# Crossover between deposition noise and diffusion noise in the height spectrum

A surface that grows under a pulsed beam and relaxes by surface diffusion has two sources of roughness: the random arrival of atoms and their random hops. With curvature relaxation at the rate $Kq^4$, the stationary height spectrum is the sum of a $q^{-4}$ term from arrivals and a $q^{-2}$ term from hops. The two terms are equal at the wavelength $2\pi\sqrt{\bar D_c/\bar D}$, where the bars denote averages over a pulse period. The derivation starts from the rates of single events.

## 1. Conventions and premises

The surface is a square of area $A$ with periodic boundaries. Each atom carries the volume $\Omega$. The height $h(\mathbf r,t)$ is the deposited volume per area, less its spatial mean, so an atom at $\mathbf r_i$ contributes $\Omega\,\delta(\mathbf r-\mathbf r_i)$ before the mean is removed. For the allowed wave vectors $\mathbf q\neq 0$,

$$h_{\mathbf q}=\frac{1}{\sqrt A}\int d^2r\,h(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r},\qquad S(q,t)=\langle |h_{\mathbf q}(t)|^2\rangle .$$

The angle brackets are an ensemble average, and $S$ has the dimension length$^4$. The premises are as follows.

1. **Deposition.** Atoms arrive independently and uniformly over the area, with a flux $F(t)$ per area and time. The flux is periodic with the pulse period $T_p$.
2. **Hops.** Mobile adatoms of mean areal density $\rho(t)$ hop by one spacing $a$ on a square lattice, at the rate $\nu$ in each of the four directions. The density has the same period $T_p$. Their diffusion coefficient is $D_s=\nu a^2$.
3. **Relaxation.** The mean surface current is linear in the gradient of the chemical potential, with mobility $D_s\rho/(k_BT)$. The surface has an isotropic effective stiffness $\gamma>0$, and slopes are small.
4. **Long waves.** The modes considered satisfy $qa\ll 1$.
5. **No other processes.** Desorption, slope-dependent growth currents and nonlinear terms are absent from the model.

## 2. Curvature relaxation

The energy of a small deformation is $\tfrac{\gamma}{2}\int|\nabla h|^2d^2r$. Adding one atom changes $h$ by the volume $\Omega$, so the chemical potential relative to the flat surface is

$$\mu=-\Omega\gamma\nabla^2h .$$

The mean atomic current is $\mathbf j=-(D_s\rho/k_BT)\nabla\mu$. Conservation of volume gives

$$\left.\frac{\partial h}{\partial t}\right|_{\text{mean}}=-\Omega\nabla\cdot\mathbf j=-K\nabla^4h,\qquad K(t)=\frac{\Omega^2D_s\rho(t)\,\gamma}{k_BT}.$$

Uniform deposition adds nothing to the mean motion of a mode with $\mathbf q\neq0$, because $e^{-i\mathbf q\cdot\mathbf r}$ integrates to zero over the area. In a short time $dt$ the mean change of a mode, for a given surface, is therefore

$$\mathrm E[\Delta h_{\mathbf q}]=-Kq^4h_{\mathbf q}\,dt .$$

## 3. Strength of the two noises

To first order in $dt$ at most one event occurs. The mean of $|\Delta h_{\mathbf q}|^2$ is then the sum over all possible events of their rate, times the squared modulus of the jump they cause, times $dt$.

**Arrivals.** An atom landing at $\mathbf r$ changes the mode by $\Omega A^{-1/2}e^{-i\mathbf q\cdot\mathbf r}$. The squared modulus is $\Omega^2/A$ wherever it lands. Arrivals occur at the total rate $FA$, so they contribute $\Omega^2F\,dt$. With the convention that this equals $2D\,dt$,

$$D(t)=\tfrac12\,\Omega^2F(t).$$

**Hops.** A hop from $\mathbf r$ to $\mathbf r+\mathbf d$ removes the volume $\Omega$ at one point and adds it at the other. The squared jump is

$$\frac{\Omega^2}{A}\left|e^{-i\mathbf q\cdot\mathbf d}-1\right|^2=\frac{2\Omega^2}{A}\,[1-\cos(\mathbf q\cdot\mathbf d)] .$$

Hops in each direction occur at the total rate $\rho\nu A$. Summing over the four directions gives the contribution

$$2\Omega^2\rho\nu\,[4-2\cos(q_xa)-2\cos(q_ya)]\,dt .$$

The bracket tends to $q^2a^2$ for $qa\ll1$. From $y^2/2-y^4/24\le1-\cos y\le y^2/2$ and $q_x^4+q_y^4\le q^4$, the relative error of this replacement is at most $(qa)^2/12$. Writing the contribution as $2D_cq^2\,dt$ gives

$$D_c(t)=\Omega^2\rho(t)D_s .$$

The factor $q^2$ expresses conservation: a hop moves volume without adding any. Together,

$$\mathrm E\big[|\Delta h_{\mathbf q}|^2\big]=2N\,dt,\qquad N(q,t)=D(t)+D_c(t)\,q^2 .$$

The same first and second moments follow from the continuum equation $\partial_th=-K\nabla^4h+\eta$ with zero-mean noise of correlation

$$\langle\eta(\mathbf r,t)\eta(\mathbf r',t')\rangle=2\,(D-D_c\nabla^2)\,\delta^2(\mathbf r-\mathbf r')\,\delta(t-t').$$

Comparison of the coefficients in Sections 2 and 3 also gives

$$K(t)=\frac{\gamma}{k_BT}\,D_c(t).$$

## 4. Equation for the spectrum

For a given surface, the squared modulus after the time $dt$ has the mean

$$|h_{\mathbf q}|^2+2\,\mathrm{Re}\big(h_{\mathbf q}^*\,\mathrm E[\Delta h_{\mathbf q}]\big)+\mathrm E\big[|\Delta h_{\mathbf q}|^2\big].$$

Inserting the two moments and averaging over the ensemble yields

$$\frac{dS}{dt}=-2K(t)\,q^4S+2N(q,t).$$

The factor 2 in the decay rate arises because $S$ is quadratic in the height. For constant coefficients the solution reached after the initial state has decayed is

$$S(q)=\int_0^\infty2N\,e^{-2Kq^4u}\,du=\frac{D+D_cq^2}{Kq^4}=\frac{D}{Kq^4}+\frac{D_c}{Kq^2}.$$

## 5. Pulsed deposition

Under pulses $D$, $D_c$ and $K$ vary in time. Let a bar denote the time average over one period, and define

$$\varepsilon(q)=2\bar Kq^4T_p .$$

**Periodic state.** Over one period the homogeneous part of the equation multiplies $S$ by $e^{-\varepsilon}$, and the noise adds a fixed amount $B$. The map $S\to e^{-\varepsilon}S+B$ has the single fixed point $B/(1-e^{-\varepsilon})$. Every initial spectrum therefore approaches one periodic solution.

**Its average.** In this state $S$ returns to its value after one period. Integrating the equation over the period gives $q^4\,\overline{KS}=\bar N$. Thus the average weighted with $K$ is

$$S_*(q)\equiv\frac{\overline{KS}}{\bar K}=\frac{\bar D}{\bar Kq^4}+\frac{\bar D_c}{\bar Kq^2}.$$

No assumption about the shape of the pulse enters. If $K$ is constant, $S_*$ is the ordinary time average.

**Its variation.** Take two times $t_1<t_2$ in the periodic state, less than one period apart. Then

$$S(t_2)-S(t_1)=2\int_{t_1}^{t_2}N\,dt-2q^4\int_{t_1}^{t_2}KS\,dt .$$

Both integrands are non-negative. Each term is therefore at most its full-period value in magnitude, and both full-period values equal $2\bar NT_p=\varepsilon S_*$. Hence $|S(t_2)-S(t_1)|\le\varepsilon S_*$. Since $S_*$ is a weighted mean of $S$, it lies between the smallest and the largest value of $S$, so that

$$|S(q,t)-S_*(q)|\le\varepsilon(q)\,S_*(q)$$

at every instant. The ordinary time average, over one period or over any whole number of periods, obeys the same bound. For $\varepsilon\ll1$ the spectrum averaged over many pulses is thus given by the mean noise strengths and the mean relaxation coefficient.

**Approach.** The difference between the actual and the periodic solution obeys the homogeneous equation. For growth from a flat surface, the relative deviation after $n$ periods, taken at equal phase of the pulse, is $e^{-n\varepsilon}$. It falls to a chosen value $\delta$ after

$$n_\delta=\frac{\ln(1/\delta)}{\varepsilon(q)}$$

pulses. At fixed growth conditions this number rises as the fourth power of the wavelength.

## 6. The crossover

The ratio of the arrival term to the hop term in $S_*$ is $\bar D/(\bar D_cq^2)$. It equals one at

$$q_c=\sqrt{\frac{\bar D}{\bar D_c}},\qquad\lambda_c=2\pi\sqrt{\frac{\bar D_c}{\bar D}}=2\pi\sqrt{\frac{2\bar\rho D_s}{\bar F}} .$$

The atomic volume, the stiffness and $\bar K$ cancel from $\lambda_c$. The crossover compares the mean rate of hops with the mean rate of arrivals, while $\bar K$ sets the time the spectrum takes to form at a given wavelength.

The share of the spectrum that comes from arrivals is

$$f(\lambda)=\frac{\bar D}{\bar D+\bar D_cq^2}=\frac{1}{1+(\lambda_c/\lambda)^2},\qquad\lambda=\frac{2\pi}{q}.$$

It exceeds one half for $\lambda>\lambda_c$ and is below one half for $\lambda<\lambda_c$. The local exponent of the spectrum follows by differentiation:

$$\frac{d\ln S_*}{d\ln q}=-2-2f .$$

It passes from $-4$ at long wavelengths through $-3$ at $\lambda_c$ towards $-2$ at short ones.

The short-wave term has the equilibrium form. The relation between $K$ and $D_c$ holds at each instant, so it holds for the means, and

$$\frac{\bar D_c}{\bar Kq^2}=\frac{k_BT}{\gamma q^2}.$$

Classical equipartition gives the same value. The modes $\mathbf q$ and $-\mathbf q$ share the energy $\gamma q^2|h_{\mathbf q}|^2$, which is quadratic in the real and the imaginary part of $h_{\mathbf q}$. Each part carries the mean energy $k_BT/2$, hence $\langle|h_{\mathbf q}|^2\rangle=k_BT/(\gamma q^2)$. Deposition adds the $q^{-4}$ term to this spectrum.

## 7. Height variance in a band of wavelengths

For a large area the sum over modes becomes an integral. The modes with $q_1<q<q_2$ contribute to the mean square height

$$w^2=\int_{q_1}^{q_2}\frac{q\,dq}{2\pi}\,S_*(q)=\frac{1}{2\pi\bar K}\left[\frac{\bar D}{2}\left(\frac1{q_1^2}-\frac1{q_2^2}\right)+\bar D_c\ln\frac{q_2}{q_1}\right].$$

For a band from $q_c/b$ to $q_cb$ with $b>1$, the two terms in the bracket are $\bar D_c\sinh(2\ln b)$ and $2\bar D_c\ln b$. Since $\sinh y>y$ for $y>0$, arrivals supply more than half of the variance in every band centred on $q_c$ in this logarithmic sense.

## 8. Illustration: a model of Cu(001) under pulsed deposition

The model is an fcc (001) surface, set up for Cu(001) at 400 K. Each pulse delivers 0.01 monolayers, and the repetition rate is 10 s$^{-1}$. One monolayer is one atom per $a^2$.

The material parameters are assumed, so the results belong to the model:

- nearest-neighbour spacing $a$ = 0.25 nm;
- hop rate $\nu=\nu_0e^{-E/k_BT}$ with $\nu_0$ = 10¹² s$^{-1}$ and $E$ = 0.4 eV;
- mobile-adatom coverage $\bar\rho a^2$ = 10⁻⁶, averaged over the pulse period;
- effective stiffness $\gamma$ = 1 J/m$^2$.

The fcc (001) layer height is $a/\sqrt2$, so $\Omega=a^3/\sqrt2$ = 0.0110 nm$^3$. The hop rate is 9.12 × 10⁶ s$^{-1}$ in each direction. The averaged coefficients are

- $\bar D=\Omega^2\bar F/2$ = 9.77 × 10⁻⁵ nm$^4$/s;
- $\bar D_c=\Omega^2\bar\rho D_s$ = 0.00111 nm$^6$/s;
- $\bar K=\gamma\bar D_c/(k_BT)$ = 0.202 nm$^4$/s.

The crossover wavelength is

$$\lambda_c=2\pi\sqrt{2\bar\rho D_s/\bar F},$$

which gives **21.2 nm**. The table compares it with one shorter and one longer wavelength. The last column is the number of pulses after which the spectrum of an initially flat surface deviates from its periodic state by the fraction $\delta$ = 0.01.

| $\lambda$ (nm) | Arrival term (nm$^4$) | Hop term (nm$^4$) | Arrival share $f$ | $\varepsilon$ | $n_\delta$ |
|---|---|---|---|---|---|
| 10 | 0.00311 | 0.0140 | 0.182 | 0.00629 | 732 |
| 21.2 | 0.0630 | 0.0630 | 0.500 | 3.10 × 10⁻⁴ | 1.49 × 10⁴ |
| 50 | 1.94 | 0.350 | 0.847 | 1.01 × 10⁻⁵ | 4.58 × 10⁵ |

By the bound of Section 5, the spectrum at each listed wavelength stays within the fraction $\varepsilon$ of $S_*$ throughout the pulse cycle. The largest $\varepsilon$ in the table is 0.00629. At the shortest wavelength $qa$ is 0.157, and the long-wave form of the hop noise is in error by at most the fraction 0.00206.

The band between the shortest and the longest listed wavelength has a root-mean-square height of 0.0613 nm, and arrivals supply the fraction 0.623 of its variance. In this model deposition noise therefore supplies the larger part of the spectrum at wavelengths above 21.2 nm, and diffusion noise with the equilibrium $q^{-2}$ form supplies the larger part below it.

The arrival and hop terms cross at 21.2 nm, and their sum $S_*$ approaches the hop term towards shorter wavelengths and the arrival term towards longer ones. All three are plotted against the wavelength for the model at 400 K, with 0.01 monolayers per pulse, 10 pulses per second and the material parameters listed above.

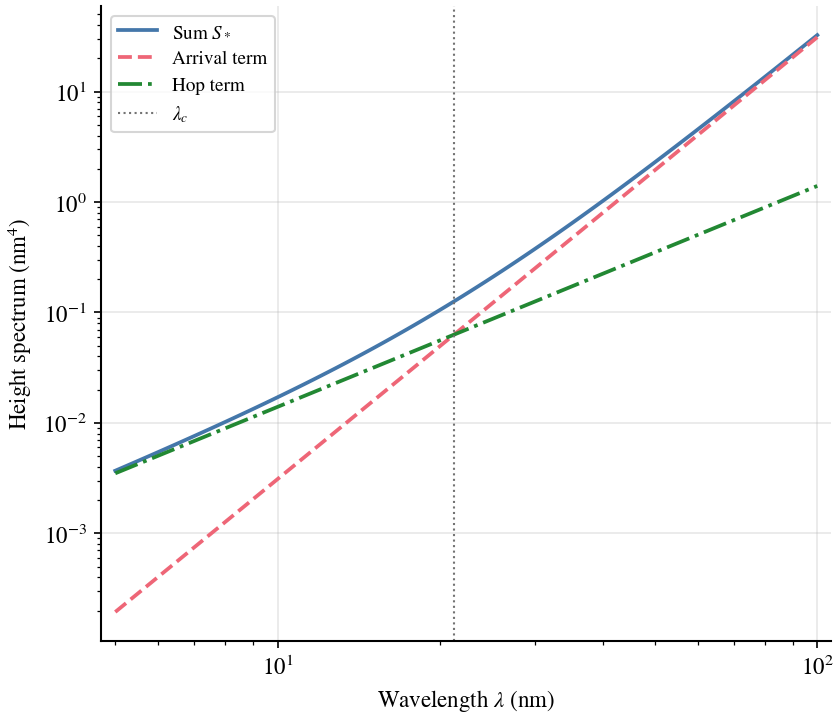

